# Which curve moves only one peak?

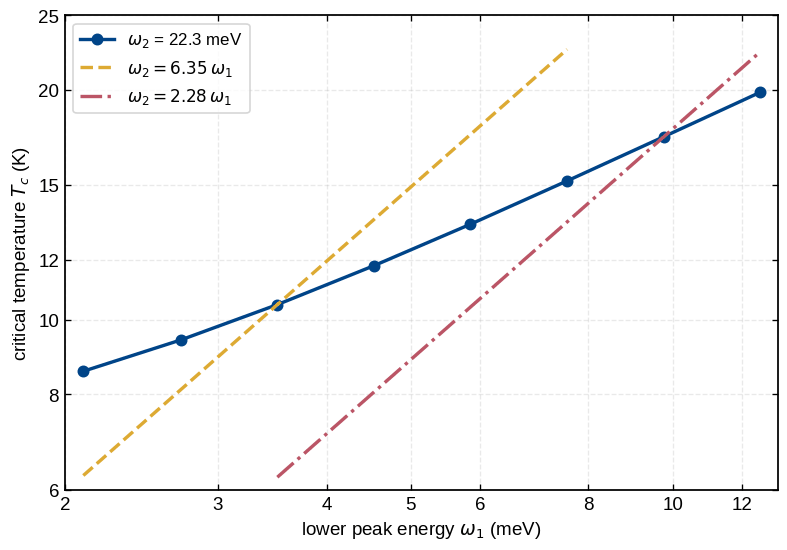

A model metal has two phonon peaks, at energies $\omega_1$ and $\omega_2$. Its critical temperature $T_c$ comes from the linearised Eliashberg equation. The coupling to each peak (0.651 lower, 0.629 upper) and the Coulomb repulsion parameter stay fixed throughout.

**Task.** Cover the legend.

1. On one curve only the lower peak moves; on the other two, both peaks move by the same factor. Which is which?
2. At which of the two crossings does $T_c$ respond more strongly to the *upper* peak?
3. At the left crossing, how much would $T_c$ rise if the upper peak alone went up by 10%?

**Line of reasoning**

1. Follow the dashed line from 3 to 6 meV and compare the temperatures: $T_c$ doubles along with $\omega_1$. The dash-dotted line is parallel to it. With the couplings fixed, the peak energies set the only energy scale, so multiplying both by one factor multiplies $T_c$ by the same factor. The flatter, bent blue curve is the one where the upper peak stays put.

2. For small changes, write $T_c \propto \omega_1^{a}\,\omega_2^{b}$ near a crossing. Moving both peaks together must give a slope of 1, so $a+b=1$. The blue slope is $a$; what it lacks to reach 1 is $b$. Blue is flatter at the left crossing, so the upper peak has more influence there.

3. Take the blue points on either side of the left crossing, about (2.7 meV, 9.4 K) and (4.5 meV, 11.8 K):

$$a \approx \frac{\ln(11.8/9.4)}{\ln(4.5/2.7)} \approx 0.45, \qquad b \approx 0.55.$$

A 10% rise in $\omega_2$ therefore gives $1.1^{0.55} \approx 1.05$, or about 5% more $T_c$. Read the temperature at the crossing and add that to get the new value in kelvin.

The same construction at the right crossing puts $b$ just below one half. The couplings are the same at both crossings, so this shift in influence comes from the position of the lower peak alone.

Timing: the calculation behind this took 0.02 s on one thread of Intel Xeon at 2.3 GHz. The host was shared with other jobs, which can slow a run.
